# SIC measurements: overlaps and state reconstruction

## 1. Conventions and statement

The Hilbert space has finite dimension $d\ge2$ and identity $I$. A state $\rho$ is a positive semidefinite operator of unit trace. Its purity $\operatorname{Tr}\rho^2$ lies between $1/d$ and $1$, with the value $1$ for pure states. A measurement is a set of positive semidefinite effects $E_i$ with $\sum_iE_i=I$. Outcome probabilities follow the Born rule, $p_i=\operatorname{Tr}(\rho E_i)$.

A Hermitian matrix has $d$ real diagonal entries and $d(d-1)/2$ complex entries above the diagonal. The Hermitian operators therefore form a real vector space of dimension $d^2$. Its inner product is $\operatorname{Tr}(AB)$ and its norm is $\|A\|=\sqrt{\operatorname{Tr}A^2}$.

Take $d^2$ unit vectors $|\psi_i\rangle$, with rank-one projectors and overlaps

$$\Pi_i=|\psi_i\rangle\langle\psi_i|,\qquad c_{ij}=\operatorname{Tr}(\Pi_i\Pi_j)=|\langle\psi_i|\psi_j\rangle|^2,\qquad c_{ii}=1 .$$

Two conditions are considered.

- **(E) Equiangularity.** The projectors are distinct, and $c_{ij}$ has one value $c$ for all $i\ne j$.
- **(C) Completeness.** $\sum_i\Pi_i=dI$, so that the effects $E_i=\Pi_i/d$ form a measurement.

A set that meets both defines a symmetric informationally complete (SIC) measurement. Informationally complete means that the probabilities determine the state.

**Result.** For a SIC measurement with $p_i=\operatorname{Tr}(\rho\Pi_i)/d$,

$$\operatorname{Tr}(\Pi_i\Pi_j)=\frac1{d+1}\qquad(i\ne j),\tag{1}$$

$$\rho=\sum_i\Big[(d+1)p_i-\frac1d\Big]\Pi_i,\tag{2}$$

$$\sum_ip_i^2=\frac{1+\operatorname{Tr}\rho^2}{d(d+1)}.\tag{3}$$

By (3), $\sum_ip_i^2$ runs from $1/d^2$ for $\rho=I/d$ to $2/[d(d+1)]$ for every pure state.

## 2. The tetrahedral polarimeter

The polarisation of one photon in a given mode has $d=2$, with basis $|H\rangle,|V\rangle$. The Pauli matrices refer to this basis: $\sigma_z$ has eigenvalue $+1$ on $|H\rangle$, $\sigma_x$ has eigenvalues $\pm1$ on $(|H\rangle\pm|V\rangle)/\sqrt2$, and $\sigma_y$ has eigenvalues $\pm1$ on $(|H\rangle\pm\mathrm i|V\rangle)/\sqrt2$. In terms of Bloch vectors,

$$\rho=\tfrac12(I+\mathbf s\cdot\boldsymbol\sigma),\qquad \Pi_i=\tfrac12(I+\mathbf n_i\cdot\boldsymbol\sigma),\qquad c_{ij}=\tfrac12(1+\mathbf n_i\cdot\mathbf n_j),$$

with $|\mathbf s|\le1$ and $|\mathbf n_i|=1$.

The model instrument has lossless optics and four ideal detectors. A partially polarising beam splitter acts on the polarisation with the amplitude matrices

$$K_{\rm t}=\operatorname{diag}(\alpha,\beta),\qquad K_{\rm r}=\operatorname{diag}(\beta,\alpha),\qquad\alpha^2+\beta^2=1,$$

in the transmitted and reflected arms. Phases between $H$ and $V$ are taken as compensated, with $\alpha>\beta>0$. The transmitted arm is analysed in the $\sigma_x$ basis (detectors 1, 2), the reflected arm in the $\sigma_y$ basis (detectors 3, 4).

A detector behind an analyser state $|e\rangle$ clicks with probability $\langle e|K\rho K^\dagger|e\rangle$. Its effect is thus $K^\dagger|e\rangle\langle e|K$. This equals $\Pi_i/2$, with

$$|\psi_{1,2}\rangle=\alpha|H\rangle\pm\beta|V\rangle,\qquad|\psi_{3,4}\rangle=\beta|H\rangle\pm\mathrm i\alpha|V\rangle .$$

Put $u=\alpha^2-\beta^2$ and $v=2\alpha\beta$, so that $u^2+v^2=1$. Then

$$\mathbf n_{1,2}=(\pm v,\,0,\,u),\qquad\mathbf n_{3,4}=(0,\,\pm v,\,-u).\tag{4}$$

The four vectors sum to zero, so (C) holds at every splitting ratio. The overlaps are

$$c_{12}=c_{34}=u^2,\qquad c_{13}=c_{14}=c_{23}=c_{24}=\tfrac12(1-u^2).\tag{5}$$

Condition (E) requires $u^2=1/3$. The intensity transmission for $H$ is then $\alpha^2=(3+\sqrt3)/6$, or 0.7887, and that for $V$ is 0.2113. Distinct Bloch vectors have $\mathbf n_i\cdot\mathbf n_j=-1/3$, an angle of 109.5 degrees: they point to the corners of a regular tetrahedron. The common overlap is $1/3$, which is (1) for $d=2$.

## 3. Route A: expansion in an operator basis

Premise: $d^2$ rank-one projectors obey (E), with $c$ unknown. Condition (C) is not assumed.

**A1. The projectors form a basis.** Distinct projectors belong to non-parallel vectors, so the Cauchy–Schwarz inequality gives $0\le c<1$. Their Gram matrix is

$$c_{ij}=(1-c)\,\delta_{ij}+c .$$

For real coefficients $a_i$,

$$\Big\|\sum_ia_i\Pi_i\Big\|^2=\sum_{i,j}a_ic_{ij}a_j=(1-c)\sum_ia_i^2+c\Big(\sum_ia_i\Big)^2 .$$

The right side is positive unless every $a_i$ vanishes. The projectors are therefore linearly independent. There are $d^2$ of them in a space of dimension $d^2$, so they form a basis. The same argument shows that no equiangular set has more than $d^2$ members.

**A2. Expansion coefficients.** Every Hermitian $X$ has a unique expansion $X=\sum_ia_i\Pi_i$. Take its trace, and then its inner product with $\Pi_j$:

$$\operatorname{Tr}X=\sum_ia_i,\qquad\operatorname{Tr}(X\Pi_j)=(1-c)\,a_j+c\operatorname{Tr}X .\tag{6}$$

Since $c<1$, the second equation can be solved:

$$a_j=\frac{\operatorname{Tr}(X\Pi_j)-c\operatorname{Tr}X}{1-c}.\tag{7}$$

**A3. Expand the identity.** For $X=I$, $\operatorname{Tr}(X\Pi_j)=1$ and $\operatorname{Tr}X=d$. All coefficients in (7) are equal:

$$a_j=\frac{1-cd}{1-c}.$$

By the first equation of (6), these $d^2$ coefficients add up to $d$. Hence

$$d(1-cd)=1-c\quad\Longrightarrow\quad c=\frac{d-1}{d^2-1}=\frac1{d+1}.$$

This is (1). Substituting back gives $a_j=1/d$, that is, $I=\sum_i\Pi_i/d$. Condition (C) has been derived from (E), and $1/d$ is the one choice of weights that turns these projectors into a measurement.

**A4. Expand the state.** For $X=\rho$, $\operatorname{Tr}(X\Pi_j)=d\,p_j$ and $\operatorname{Tr}X=1$. With $1-c=d/(d+1)$, equation (7) gives

$$a_j=\frac{d+1}{d}\Big(d\,p_j-\frac1{d+1}\Big)=(d+1)p_j-\frac1d .$$

This is (2). A coefficient is negative whenever $p_j<1/[d(d+1)]$, so the $a_j$ are not in general the weights of a mixture.

**A5. Purity.** Insert the expansion for one of the two factors of $\rho^2$ and use $\sum_jp_j=1$:

$$\operatorname{Tr}\rho^2=\sum_ja_j\operatorname{Tr}(\rho\Pi_j)=\sum_j\Big[(d+1)p_j-\frac1d\Big]d\,p_j=d(d+1)\sum_jp_j^2-1 .$$

Rearranged, this is (3).

**A6. Consequence: arbitrary data.** Let $f_i$ be any real numbers with sum $1$. Build $\hat\rho$ from (2) with $f_i$ in place of $p_i$. Its coefficients add up to $(d+1)-d=1$, so $\operatorname{Tr}\hat\rho=1$. Equation (6) gives $\operatorname{Tr}(\hat\rho\,\Pi_j)=d\,f_j$. Thus (2) is a one-to-one map between such lists and Hermitian operators of unit trace.

Subtracting the two expansions gives $\hat\rho-\rho=(d+1)\sum_i(f_i-p_i)\Pi_i$. The inner product of this with $\hat\rho-\rho$ is

$$\|\hat\rho-\rho\|^2=d(d+1)\sum_i(f_i-p_i)^2 .$$

Now let $f_i$ be the relative frequencies in $M$ independent trials on the state $\rho$. Each is a binomial count divided by $M$, with mean $p_i$ and variance $p_i(1-p_i)/M$. Summing the variances and using (3) gives the mean squared error

$$\big\langle\|\hat\rho-\rho\|^2\big\rangle=\frac{d(d+1)}{M}\Big(1-\sum_ip_i^2\Big)=\frac{d^2+d-1-\operatorname{Tr}\rho^2}{M}.\tag{8}$$

## 4. Route B: two copies and the swap operator

Premise: $d^2$ rank-one projectors obey (C). The overlaps are left free until step B4, where (E) is imposed. No result of Route A is used.

**B1. Mean overlap.** Square (C) and take the trace:

$$d^3=\sum_{i,j}c_{ij}=d^2+\sum_{i\ne j}c_{ij}.$$

Sums over $i\ne j$ run over the $d^2(d^2-1)$ ordered pairs. The mean overlap of distinct members is therefore

$$\bar c=\frac{d^3-d^2}{d^2(d^2-1)}=\frac1{d+1}.\tag{9}$$

**B2. The swap.** On two copies of the Hilbert space define $S|\phi\rangle|\chi\rangle=|\chi\rangle|\phi\rangle$. It is Hermitian and $S^2=I\otimes I$. In an orthonormal basis,

$$S=\sum_{m,n}|m\rangle\langle n|\otimes|n\rangle\langle m| .$$

Write $\operatorname{Tr}_2$ for the partial trace over the second copy. Then

$$\operatorname{Tr}_2[S(I\otimes B)]=\sum_{m,n}|m\rangle\langle m|B|n\rangle\langle n|=B,\qquad\operatorname{Tr}[S(A\otimes B)]=\operatorname{Tr}(AB).\tag{10}$$

The second identity follows from the first on multiplying by $A$ and taking the remaining trace. In particular $\operatorname{Tr}S=d$.

**B3. The two-copy sum.** Define the Hermitian operators

$$Q=\sum_i\Pi_i\otimes\Pi_i,\qquad W=I\otimes I+S .$$

From (10) and $\operatorname{Tr}\Pi_i=\operatorname{Tr}\Pi_i^2=1$,

$$\operatorname{Tr}(QW)=2d^2,\qquad\operatorname{Tr}W^2=2d(d+1),\qquad\operatorname{Tr}Q^2=d^2+\sum_{i\ne j}c_{ij}^2 .$$

The squared distance from $Q$ to a real multiple of $W$ is

$$\|Q-kW\|^2=\operatorname{Tr}Q^2-4kd^2+2k^2d(d+1).$$

It is least at $k=d/(d+1)$. Denote the remainder at this $k$ by

$$\Delta=Q-\frac{d}{d+1}\,W .$$

Its squared norm is

$$\|\Delta\|^2=d^2+\sum_{i\ne j}c_{ij}^2-\frac{2d^3}{d+1}=\sum_{i\ne j}c_{ij}^2-\frac{d^2(d-1)}{d+1}.$$

By (9), the subtracted term equals $d^2(d^2-1)\,\bar c^{\,2}$, the number of pairs times the squared mean. The difference is thus the sum of squared deviations from the mean:

$$\|\Delta\|^2=\sum_{i\ne j}\Big(c_{ij}-\frac1{d+1}\Big)^2 .\tag{11}$$

**B4. Impose equiangularity.** Under (E), every overlap of distinct members equals the mean (9). This is (1). The right side of (11) then vanishes. An operator of zero norm is zero, so

$$\sum_i\Pi_i\otimes\Pi_i=\frac{d}{d+1}\,(I\otimes I+S).\tag{12}$$

Conversely, (12) makes every term of (11) vanish. Given (C), conditions (E) and (12) are equivalent.

**B5. Contract one copy with the state.** Multiply (12) by $I\otimes\rho$ and apply $\operatorname{Tr}_2$. On the left, $\operatorname{Tr}(\Pi_i\rho)=d\,p_i$. On the right, use (10) and $\operatorname{Tr}\rho=1$:

$$d\sum_ip_i\Pi_i=\frac{d}{d+1}\,(I+\rho).$$

Hence $\rho=(d+1)\sum_ip_i\Pi_i-I$. Replacing $I$ by $\sum_i\Pi_i/d$ gives (2).

**B6. Contract both copies.** Multiply (12) by $\rho\otimes\rho$ and take the full trace:

$$d^2\sum_ip_i^2=\frac{d}{d+1}\,\big(1+\operatorname{Tr}\rho^2\big).$$

This is (3), obtained without (2). The sum $\sum_ip_i^2$ is the probability that two independent copies of $\rho$ give the same outcome.

**B7. Consequence: unequal overlaps.** Keep (C) and drop (E). Let $\tilde\rho$ be the right side of (2), formed with the actual projectors and their probabilities. Repeating B5 with $Q=dW/(d+1)+\Delta$ gives the Hermitian error

$$Y=\tilde\rho-\rho=\frac{d+1}{d}\operatorname{Tr}_2[\Delta(I\otimes\rho)].$$

Take the inner product with $Y$. The Cauchy–Schwarz inequality and $\|Y\otimes\rho\|=\|Y\|\,\|\rho\|$ give

$$\|Y\|^2=\frac{d+1}{d}\operatorname{Tr}[\Delta(Y\otimes\rho)]\le\frac{d+1}{d}\,\|\Delta\|\,\|Y\|\,\|\rho\| .$$

Since $\|\rho\|\le1$,

$$\|\tilde\rho-\rho\|\le\frac{d+1}{d}\,\|\Delta\| .\tag{13}$$

By (11) and (13), the spread of the overlaps bounds the reconstruction error for every state.

## 5. Reading the polarimeter

For $d=2$ the click probabilities are $p_i=(1+\mathbf n_i\cdot\mathbf s)/4$, and (2) reads $\rho=\sum_i(3p_i-\tfrac12)\Pi_i$. Because $\sum_i\mathbf n_i=0$, its Bloch vector is $\mathbf s=3\sum_ip_i\mathbf n_i$. Insert (4) with $u=1/\sqrt3$ and $v=\sqrt{2/3}$:

$$s_x=\sqrt6\,(p_1-p_2),\qquad s_y=\sqrt6\,(p_3-p_4),\qquad s_z=\sqrt3\,(p_1+p_2-p_3-p_4).\tag{14}$$

With $\operatorname{Tr}\rho^2=(1+|\mathbf s|^2)/2$, equation (3) becomes

$$\sum_ip_i^2=\frac14+\frac{|\mathbf s|^2}{12}.\tag{15}$$

Two photons prepared independently in the same state, and sent in one after the other, reach the same detector with probability $1/4$ if unpolarised and $1/3$ if in a pure state.

**Example.** Take the made-up probabilities 0.40, 0.20, 0.25 and 0.15 for detectors 1 to 4.

- Equation (14) gives the Bloch vector (0.490, 0.245, 0.346). Its length, the degree of polarisation, is 0.648.
- The squared probabilities add up to 0.285, so (3) gives a purity of 0.710. The value of $(1+|\mathbf s|^2)/2$ is the same.
- For 10000 detected photons in this state, (8) gives a root-mean-square error $\langle\|\hat\rho-\rho\|^2\rangle^{1/2}$ of 0.0207.

**A mis-set splitter.** For general $u$, (5) has four ordered pairs that deviate from $1/3$ by $u^2-\tfrac13$, and eight that deviate by $-\tfrac12(u^2-\tfrac13)$. Equation (11) gives

$$\|\Delta\|=\sqrt6\,\big|u^2-\tfrac13\big| .$$

Evaluating $3\sum_ip_i\mathbf n_i$ with the vectors (4) gives the Bloch vector of $\tilde\rho$:

$$\tilde{\mathbf s}=\big(\tfrac32v^2s_x,\ \tfrac32v^2s_y,\ 3u^2s_z\big).$$

For the input $|H\rangle$ the error is therefore $\|\tilde\rho-\rho\|=|3u^2-1|/\sqrt2$. With an assumed transmission $\alpha^2$ of 0.80, the model has $\|\Delta\|$ equal to 0.0653 and an error of 0.0566, below the bound 0.0980 from (13). The reconstructed $\tilde s_z$ is 1.08. It exceeds $1$, so $\tilde\rho$ has a negative eigenvalue.

The transmission $\alpha^2$ runs from $1/2$ to $1$ in the figure, which compares the bound (13) with the errors for the inputs $|H\rangle$ and $(|H\rangle+|V\rangle)/\sqrt2$. All three vanish only at the tetrahedral setting, $\alpha^2$ = 0.7887, and rise linearly for a small offset to either side. At every other setting the bound is $\sqrt3$ times the error for $|H\rangle$, which in turn is twice the error for the diagonal polarisation.

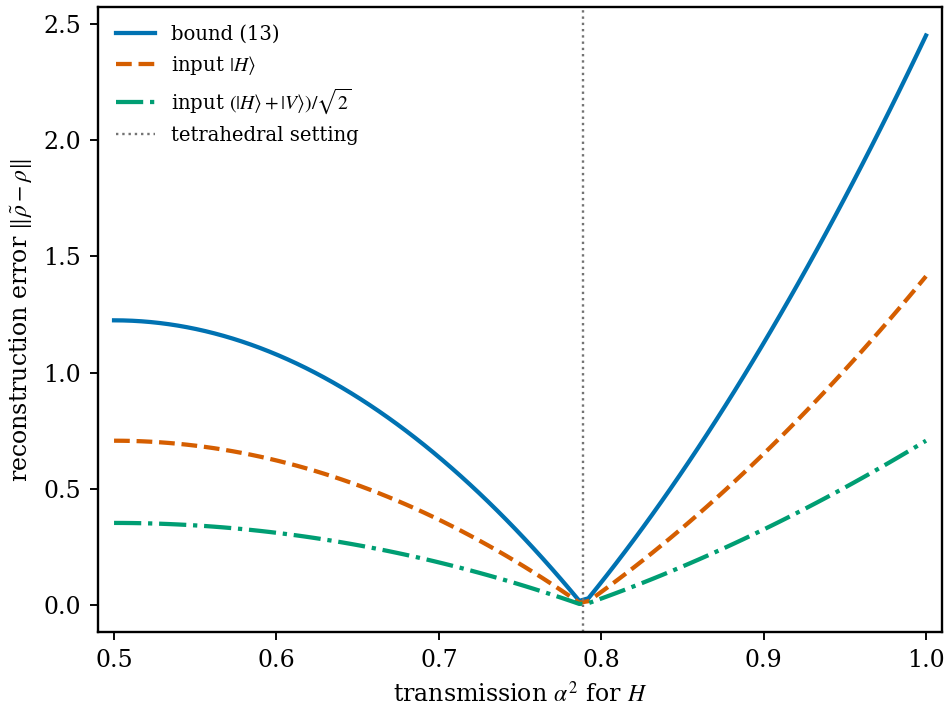

## 6. What each route assumes

| | Route A | Route B |
|---|---|---|
| Starting condition | (E) | (C), with (E) added in B4 |
| Main tool | Gram matrix and dimension count | Swap identities and a vanishing norm |
| Use of the number $d^2$ | Makes an independent set a basis | Enters the traces and the count of pairs |
| Source of (1) | Expansion of $I$ | Mean overlap fixed by (C) |
| Source of (3) | Follows from (2) | Follows directly from (12) |
| Further results | (C), unique coefficients, error (8) | Identity (11), bound (13) |

**Specific to Route A.** Equal overlaps are needed from the first step, and the projectors must be as many as the dimension of the operator space. With fewer, the expansion in A2 does not cover every $X$. Three linear polarisations at angles $0$, $\pi/3$ and $2\pi/3$ are equiangular, and the effects $\tfrac23\Pi_i$ form a measurement. Their overlap is $1/4$, not $1/3$. Their Bloch vectors lie in the $xz$ plane, so the probabilities do not depend on $s_y$.

**Specific to Route B.** Completeness is an input, and linear independence is not used. Steps B5 and B6 apply to any $N$ rank-one projectors that obey

$$\sum_{i=1}^N\Pi_i\otimes\Pi_i=\frac{N}{d(d+1)}\,(I\otimes I+S).$$

The partial trace gives $\sum_i\Pi_i=(N/d)I$, so the effects are $(d/N)\Pi_i$. The two contractions then give

$$\rho=\sum_i\Big[(d+1)p_i-\frac dN\Big]\Pi_i,\qquad\sum_ip_i^2=\frac{d\,(1+\operatorname{Tr}\rho^2)}{N(d+1)} .$$

The six eigenprojectors of $\sigma_x,\sigma_y,\sigma_z$ are such a set. Their two-copy sum is $\tfrac12(3I\otimes I+\sum_k\sigma_k\otimes\sigma_k)$, which equals $I\otimes I+S$ because $S=\tfrac12(I\otimes I+\sum_k\sigma_k\otimes\sigma_k)$. Six operators in a four-dimensional space are linearly dependent. The contractions thus yield an expansion of $\rho$ without establishing that its coefficients are unique.

**Common to both.**

1. *Finite dimension and the Born rule.* The probabilities come from one state and one fixed set of effects. For the polarimeter this means one photon per trial and the ideal detectors of Section 2.

2. *Rank one.* Both routes use $\operatorname{Tr}\Pi_i=\operatorname{Tr}\Pi_i^2=1$. Replace each $\Pi_i$ by $\eta\Pi_i+(1-\eta)I/d$ with $0<\eta<1$. The new operators still sum to $dI$ and have equal overlaps, but the common value is $\eta^2/(d+1)+(1-\eta^2)/d$. Their probabilities are $\eta p_i+(1-\eta)/d^2$. Inserted in (2) with the original projectors, these return $\eta\rho+(1-\eta)I/d$ in place of $\rho$.

3. *Existence.* Both routes take the set as given, and neither constructs it. Section 2 supplies one for $d=2$. For $d=3$ take the nine vectors $(|m\rangle-\omega^n|m+1\rangle)/\sqrt2$, with $\omega=e^{2\pi\mathrm i/3}$ and $m,n$ counted modulo $3$. Two distinct vectors with the same $m$ have overlap $|1+\omega|^2/4=1/4$. Two with different $m$ share one basis vector and also have overlap $1/4$.

4. *Unit trace, but not positivity.* The derivations of (2) and (3) hold for any Hermitian operator of unit trace, so they do not ensure that a given list of frequencies represents a state. For the polarimeter, the list $(1,0,0,0)$ gives $3\Pi_1-I$, with eigenvalues $2$ and $-1$. In general the reconstructed operator has eigenvalues $(1\pm|\mathbf s|)/2$. By A6 and (15), four frequencies $f_i$ with sum $1$ therefore represent a polarisation state if and only if $\sum_if_i^2\le1/3$.